# Optimum equilibrium constant and the tanh bound on the pressure difference

A solid A is carried through a gas by the reversible reaction

$$
\mathrm{A(s)}+\mathrm{B(g)}\rightleftharpoons\mathrm{C(g)} .
$$

The gas is in equilibrium with A at two places, at temperatures $T_1$ and $T_2$. The quantity to be maximised is the difference between the partial pressures of the carrier C at these places. Its maximum is taken over reactions that share the same reaction enthalpy and differ in their reaction entropy.

## Premises and conventions

1. The solid A is pure and present at both places. The effect of pressure on its chemical potential is neglected, so its activity is 1.
2. The gas is ideal and consists of B and C. Its total pressure $P$ is the same at both places:
$$
p_B+p_C=P .
$$
3. Reaction equilibrium is reached at $T_1$ and at $T_2$.
4. The standard reaction enthalpy $\Delta H$, per mole of reaction as written from left to right, does not depend on temperature between $T_1$ and $T_2$.
5. $T_1\neq T_2$ and $\Delta H\neq 0$.

The standard pressure is $p^\circ$, and $R$ is the gas constant. A subscript 1 or 2 on a quantity denotes its value at $T_1$ or $T_2$.

## From equilibrium to the carrier pressure

The chemical potentials are $\mu_A=\mu_A^\circ(T)$ for the solid and $\mu_j=\mu_j^\circ(T)+RT\ln(p_j/p^\circ)$ for each gas. Equilibrium requires $\mu_A+\mu_B=\mu_C$. With $\Delta G^\circ=\mu_C^\circ-\mu_A^\circ-\mu_B^\circ$ this becomes

$$
\Delta G^\circ(T)+RT\ln\frac{p_C}{p_B}=0 .
$$

The standard pressure has cancelled, because one mole of gas is consumed for each mole formed. The equilibrium constant is therefore the pressure ratio

$$
K(T)=\frac{p_C}{p_B}=\exp\left(-\frac{\Delta G^\circ(T)}{RT}\right).
$$

Inserting $p_B=P-p_C$ gives $p_C=K(P-p_C)$, and hence

$$
p_C=P\,x,\qquad x=\frac{K}{1+K},
$$

where $x$ is the mole fraction of C. The difference between the two places is

$$
p_{C,1}-p_{C,2}=P\left(\frac{K_1}{1+K_1}-\frac{K_2}{1+K_2}\right)
=P\,\frac{K_1-K_2}{(1+K_1)(1+K_2)} .
$$

The second form follows from the common denominator, since $K_1(1+K_2)-K_2(1+K_1)=K_1-K_2$. Because $p_B=P-p_C$, the pressure of B differs by the same amount with the opposite sign.

## What the pressure difference delivers

Let $n$ moles of gas, equilibrated at $T_1$, be moved to $T_2$ and equilibrated there at the same $P$. The reaction replaces one gas molecule by one gas molecule, so $n$ is unchanged. The amount of C changes from $n x_1$ to $n x_2$. Each mole of C that disappears releases one mole of A, so the amount of solid deposited at $T_2$ is

$$
n_A=n(x_1-x_2)=n\,\frac{p_{C,1}-p_{C,2}}{P} .
$$

The pressure difference divided by $P$ is thus the yield of solid per mole of gas moved. A negative value means that solid is taken up at $T_2$.

## Temperature dependence of K

The Gibbs–Helmholtz relation is

$$
\frac{d}{dT}\left(\frac{\Delta G^\circ}{T}\right)=-\frac{\Delta H}{T^2} .
$$

With $\ln K=-\Delta G^\circ/(RT)$ it becomes

$$
\frac{d\ln K}{dT}=\frac{\Delta H}{RT^2} .
$$

For constant $\Delta H$, integration from $T_2$ to $T_1$ yields

$$
\ln\frac{K_1}{K_2}=\frac{\Delta H}{R}\int_{T_2}^{T_1}\frac{dT}{T^2}
=-\frac{\Delta H}{R}\left(\frac1{T_1}-\frac1{T_2}\right).
$$

The indefinite integral contains one constant, written as $\Delta S/R$:

$$
\ln K=-\frac{\Delta H}{RT}+\frac{\Delta S}{R} .
$$

Then $\Delta G^\circ=\Delta H-T\Delta S$, and $-d\Delta G^\circ/dT=\Delta S$ identifies the constant as the standard reaction entropy. It too is independent of temperature under premise 4.

The two temperatures and $\Delta H$ fix the ratio $K_1/K_2$. The entropy leaves this ratio unchanged and multiplies both constants by the same factor. This separation suggests the variables

$$
\delta=\tfrac12\ln\frac{K_1}{K_2}=-\frac{\Delta H}{2R}\left(\frac1{T_1}-\frac1{T_2}\right),
$$

$$
\sigma=\tfrac12\ln(K_1K_2)=\frac{\Delta S}{R}-\frac{\Delta H}{2R}\left(\frac1{T_1}+\frac1{T_2}\right).
$$

By premise 5, $\delta\neq0$. At fixed $\Delta H$, $T_1$ and $T_2$, the value of $\delta$ is fixed, while $\sigma$ runs over all real numbers as $\Delta S$ does.

## The maximum

Adding and subtracting the definitions gives $K_1=e^{\sigma+\delta}$ and $K_2=e^{\sigma-\delta}$. The numerator of the pressure difference is

$$
K_1-K_2=e^\sigma\left(e^\delta-e^{-\delta}\right)=2e^\sigma\sinh\delta .
$$

The denominator is

$$
\begin{aligned}
(1+K_1)(1+K_2)&=1+K_1+K_2+K_1K_2\\
&=1+2e^\sigma\cosh\delta+e^{2\sigma}\\
&=2e^\sigma(\cosh\sigma+\cosh\delta).
\end{aligned}
$$

The last line uses $1+e^{2\sigma}=2e^\sigma\cosh\sigma$. The factor $2e^\sigma$ cancels, leaving

$$
p_{C,1}-p_{C,2}=P\,\frac{\sinh\delta}{\cosh\sigma+\cosh\delta} .
$$

The denominator is positive, so the magnitude of the difference is

$$
|\Delta p_C|=P\,\frac{\sinh|\delta|}{\cosh\sigma+\cosh\delta} .
$$

The numerator does not contain $\sigma$. Since $\cosh\sigma\ge1$, with equality if and only if $\sigma=0$, the magnitude has one global maximum, at $\sigma=0$. In terms of the equilibrium constants this condition is

$$
K(T_1)\,K(T_2)=1 .
$$

The value at the maximum follows from $\sinh|\delta|=2\sinh(|\delta|/2)\cosh(|\delta|/2)$ and $1+\cosh\delta=2\cosh^2(\delta/2)$:

$$
|\Delta p_C|_{\max}=P\,\frac{\sinh|\delta|}{1+\cosh\delta}=P\tanh\frac{|\delta|}{2} .
$$

Inserting $\delta$ gives the result

$$
\boxed{\;|\Delta p_C|\le P\tanh\left(\frac{1}{4R}\left|\Delta H\left(\frac1{T_1}-\frac1{T_2}\right)\right|\right),\quad\text{with equality if and only if }K(T_1)K(T_2)=1.\;}
$$

## Consequences

**Optimum entropy.** Setting $\sigma=0$ and solving for $\Delta S$ gives

$$
\Delta S_{\mathrm{opt}}=\frac{\Delta H}{2}\left(\frac1{T_1}+\frac1{T_2}\right)=\frac{\Delta H}{T_h},\qquad
\frac1{T_h}=\frac12\left(\frac1{T_1}+\frac1{T_2}\right).
$$

Here $T_h$ is the harmonic mean of the two temperatures. At the optimum $\Delta G^\circ(T_h)=\Delta H-T_h\Delta S_{\mathrm{opt}}=0$, so $K(T_h)=1$.

**Symmetry at the optimum.** If $K_2=1/K_1$, then $x_2=1/(1+K_1)=1-x_1$. The pressure of C at one place therefore equals the pressure of B at the other.

**Form without the enthalpy.** Since $|\delta|=\tfrac12|\ln(K_1/K_2)|$, let $r$ be the larger of $K_1/K_2$ and $K_2/K_1$. Then

$$
|\Delta p_C|_{\max}=P\,\frac{\sqrt r-1}{\sqrt r+1} .
$$

**Direction.** For $T_1>T_2$ the sign of $\delta$ is that of $\Delta H$. An endothermic reaction makes $x_1>x_2$, and gas moved from the hot place to the cold one deposits A there. An exothermic reaction reverses the direction.

**Loss away from the optimum.** Dividing the general expression by its maximum gives the fraction of the bound that is reached:

$$
\Phi=\frac{|\Delta p_C|}{|\Delta p_C|_{\max}}=\frac{1+\cosh\delta}{\cosh\sigma+\cosh\delta} .
$$

It is even in $\sigma$: multiplying both equilibrium constants by a factor costs as much as dividing both by it, starting from the optimum. The condition $\Phi=\tfrac12$ reads $2+2\cosh\delta=\cosh\sigma+\cosh\delta$, so half the bound is reached at

$$
|\sigma|_{1/2}=\operatorname{arcosh}(2+\cosh\delta) .
$$

At fixed $\Delta H$ and fixed temperatures, $\sigma=(\Delta S-\Delta S_{\mathrm{opt}})/R$. The corresponding departure of the entropy from its optimum is therefore $R|\sigma|_{1/2}$.

## What is held fixed

The condition $K_1K_2=1$ belongs to a variation of $\Delta S$ at constant $\Delta H$. A variation of $\Delta H$ at constant $\Delta S$ has a different optimum. To show this, write $u=\ln K$, so that $x=1/(1+e^{-u})$ and

$$
\frac{dx}{du}=\frac{e^{-u}}{(1+e^{-u})^2}=\frac{1}{4\cosh^2(u/2)} .
$$

At $K_1K_2=1$ the two arguments are $u_1=\delta$ and $u_2=-\delta$, at which $dx/du$ has the same value. With $\partial u_i/\partial\Delta H=-1/(RT_i)$ it follows that

$$
\left.\frac{\partial(x_1-x_2)}{\partial\Delta H}\right|_{\Delta S}
=\frac{1}{4R\cosh^2(\delta/2)}\left(\frac1{T_2}-\frac1{T_1}\right)\neq0 .
$$

For $T_1>T_2$ this derivative is positive, and $x_1-x_2$ has the sign of $\Delta H$. A small increase of $|\Delta H|$ at constant $\Delta S$ thus raises $|x_1-x_2|$ above its value at $K_1K_2=1$. The bound is not violated, because the bound itself rises with $|\Delta H|$.

The result also applies to one given reaction when the two temperatures are shifted together with $1/T_1-1/T_2$ held constant. Then $\delta$ is constant and $\sigma$ varies, so the optimum is again $\sigma=0$, which now reads

$$
\frac1{T_1}+\frac1{T_2}=\frac{2\Delta S}{\Delta H} .
$$

Both temperatures are positive if and only if $\Delta S/\Delta H>\tfrac12|1/T_1-1/T_2|$. Reaching this optimum also requires that premises 1 to 4 hold at the shifted temperatures.

## Numerical illustration: a model of tungsten trioxide in water vapour

The transport reaction of the model is

$$
\mathrm{WO_3(s)}+\mathrm{H_2O(g)}\rightleftharpoons\mathrm{WO_2(OH)_2(g)} ,
$$

so A is the trioxide, B is water vapour and C is the hydroxide vapour. These are taken as the sole species, and premises 1 to 5 are adopted. The temperatures are $T_1=$ 1400 K and $T_2=$ 1200 K, and the total pressure is 100 kPa. The reaction enthalpy is an assumed 180 kJ/mol and the reaction entropy an assumed 90 J/(mol K). The numbers below are results of this model.

**The bound.** The enthalpy and the temperatures give $\delta=$ 1.289. The largest possible difference for this enthalpy is

$$
|\Delta p_C|_{\max}=P\tanh(\delta/2),
$$

which equals 56.8 kPa, or 56.8 % of the total pressure.

**The optimum entropy.** The harmonic mean temperature is 1292.3 K. The bound would be reached with $\Delta S_{\mathrm{opt}}=\Delta H/T_h=$ 139.3 J/(mol K).

**The difference for the assumed entropy.** The assumed entropy is lower than the optimum by 49.3 J/(mol K), which gives $\sigma=$ −5.93. The table compares the model reaction with a second one that has the same enthalpy and the optimum entropy.

| Quantity | Assumed entropy | Optimum entropy |
|---|---|---|
| $K(T_1)$ | 0.00967 | 3.63 |
| $K(T_2)$ | 7.34 × 10⁻⁴ | 0.276 |
| $K(T_1)K(T_2)$ | 7.10 × 10⁻⁶ | 1 |
| $p_C(T_1)$ in kPa | 0.957 | 78.4 |
| $p_C(T_2)$ in kPa | 0.0734 | 21.6 |
| $p_C(T_1)-p_C(T_2)$ in kPa | 0.884 | 56.8 |

With the assumed entropy the model reaches 1.56 % of the bound. Half the bound would be reached at an entropy 17.1 J/(mol K) away from the optimum. The assumed entropy lies farther away than this, on the side where both equilibrium constants are below 1.

The pressures of C at the two places are compared in the figure, together with their difference and its bound, as the reaction entropy varies at fixed $\Delta H=$ 180 kJ/mol, $T_1=$ 1400 K, $T_2=$ 1200 K and $P=$ 100 kPa. At low entropy both pressures are close to zero and at high entropy both are close to $P$, so the difference is small on either side. It touches the bound only at $\Delta S_{\mathrm{opt}}$, between the rises of the two pressures.

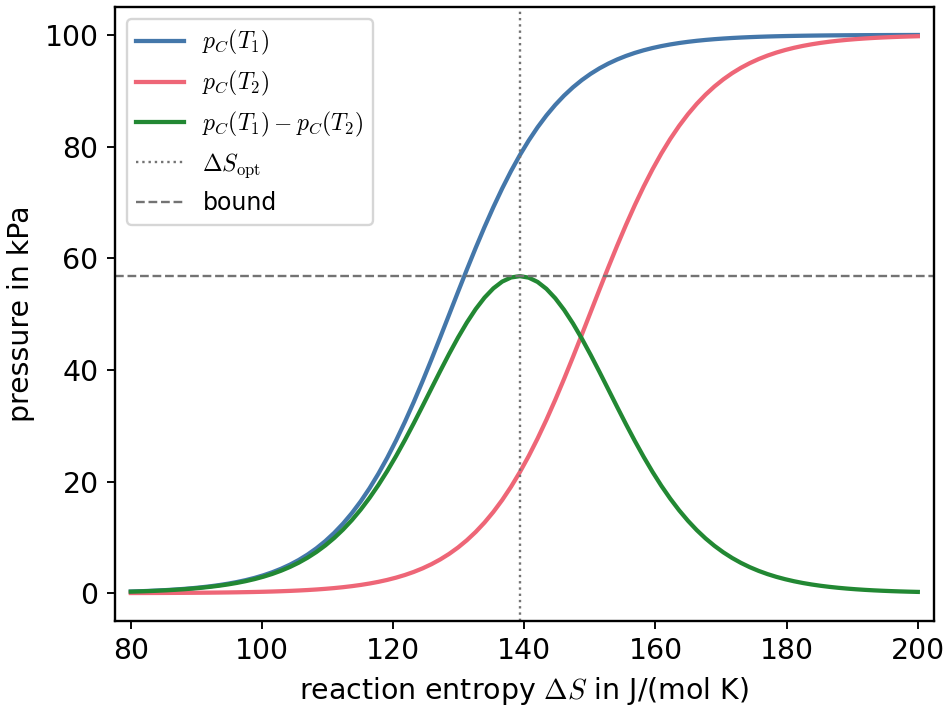

**The yield.** Each mole of gas equilibrated at $T_1$ and then at $T_2$ deposits $x_1-x_2$ moles of trioxide at the colder place. This is 8.84 mmol for the assumed entropy and 568 mmol for the optimum entropy.